Lecturer: Alice and Bob each hold one ⁴⁰Ca⁺ ion, modelled as an ideal four-level system. A pure state's Schmidt vector lists the eigenvalues of either reduced density matrix in decreasing order. By Nielsen's theorem, local operations and classical communication convert ψ to φ with certainty if and only if Sₖ ≤ Tₖ for all k, where Sₖ and Tₖ sum the k largest entries for ψ and φ. Assume the vectors

ψ: (a, a, 1/2 − a, 1/2 − a), with 1/4 < a < 1/2,
φ: (b, (1 − b)/2, (1 − b)/2, 0), with 1/3 < b < 1.

Find a and b.

Student: From what data?

Lecturer: They also share a catalyst, an ion pair with Schmidt vector (c, 1 − c), 1/2 ≤ c ≤ 1, to be returned unchanged. A calculation scanning c finds certain conversion between u = 0.600 and v = 0.625, and not outside. These values are made for the exercise and rounded, so each errs by at most ε = 0.0005.

Student: With the catalyst, each vector has eight products, giving eight inequalities. How can you tell which ones set the edges?

Lecturer: The source's products come in equal pairs, so for odd k, Sₖ is the mean of its neighbours, with S₀ = T₀ = 0. Decreasing entries make Tₖ at least the mean of its neighbours. Hence even k suffice. The target has at most six nonzero entries, so T₆ = T₈ = 1, leaving k = 2 and 4.

Student: But the sorting depends on the unknowns!

Lecturer: Keep both possibilities. The source's third entry is a(1 − c) or (1/2 − a)c. The target's second is b(1 − c) or (1 − b)c/2, and its fifth and sixth are (1 − b)(1 − c)/2. Thus

S₂ = 2ac, T₂ = max[b, (1 + b)c/2],
S₄ = max[2a, c], T₄ = b + (1 − b)c.

Since T₄ ≥ c, the k = 4 condition reduces to 2a ≤ T₄. This holds at c = 1, where the data exclude conversion, so k = 2 fails there: 2a > (1 + b)/2. The k = 2 condition therefore reduces to 2ac ≤ b, and the edges are

u = (2a − b)/(1 − b), v = b/(2a).

Student: Couldn't several pairs (a, b) fit?

Lecturer: No. Inserting b = 2av gives an equation linear in a. With D = 1 − v + uv,

a = u/(2D), b = uv/D.

So ψ has (0.400, 0.400, 0.100, 0.100) and φ has (0.500, 0.250, 0.250, 0).

The margin Tₖ − Sₖ is plotted against c for k = 2 and 4, with a = 0.400 and b = 0.500; the kinks mark where the sorting changes. The k = 4 margin rises through zero at u = 0.600, and the k = 2 margin falls through zero at v = 0.625. Only between these edges is neither margin negative, so only there is conversion certain.

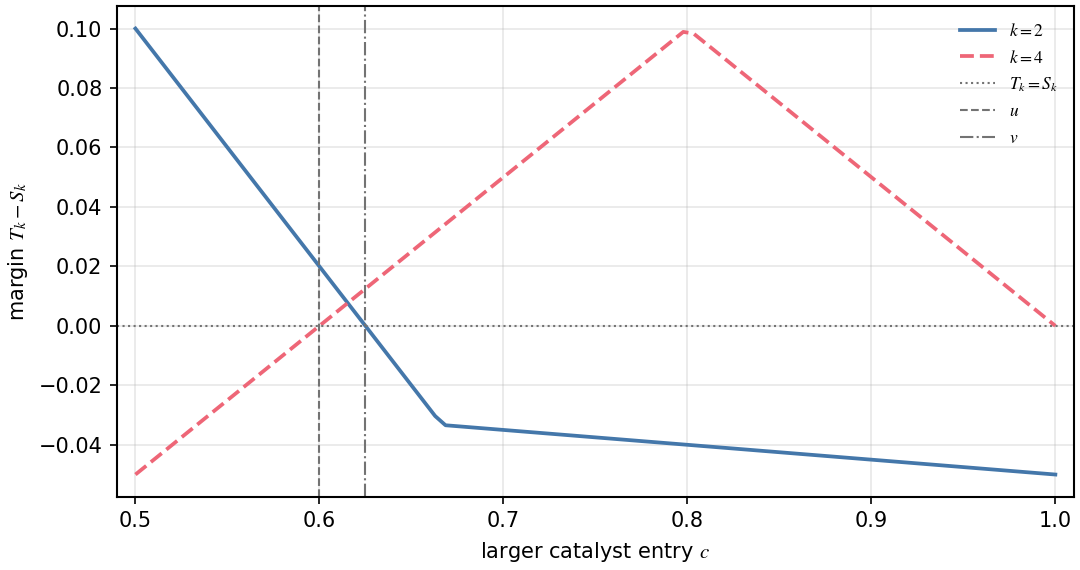

Student: Doesn't so narrow a window amplify the rounding errors?

Lecturer: Differentiate:

δa = [(1 − v)δu + u(1 − u)δv]/(2D²),
δb = [v(1 − v)δu + u δv]/D².

The denominators contain D = 0.750, not v − u. All four coefficients are positive, so the worst case is δu = δv = ±ε. To first order, that gives errors of ±2.7 × 10⁻⁴ in a and ±7.4 × 10⁻⁴ in b.

Student: Without a catalyst, might the conversion simply run backwards?

Lecturer: Forwards fails at k = 2, since 0.800 > 0.750. Backwards fails at k = 3, since 1 > 0.900. The states are incomparable. At Schmidt rank 2 the largest entry decides, so states are totally ordered. Incomparability starts at rank 3: the sums for (3/5, 1/5, 1/5) and (1/2, 2/5, 1/10) swap order between k = 1 and 2.

Student: Then is the catalyst (0.6, 0.4) guaranteed to work?

Lecturer: Not by these data: its c lies within ε of u, so it could fall on either side. Choose the midpoint c = 0.6125, which clears both edges by at least 0.012.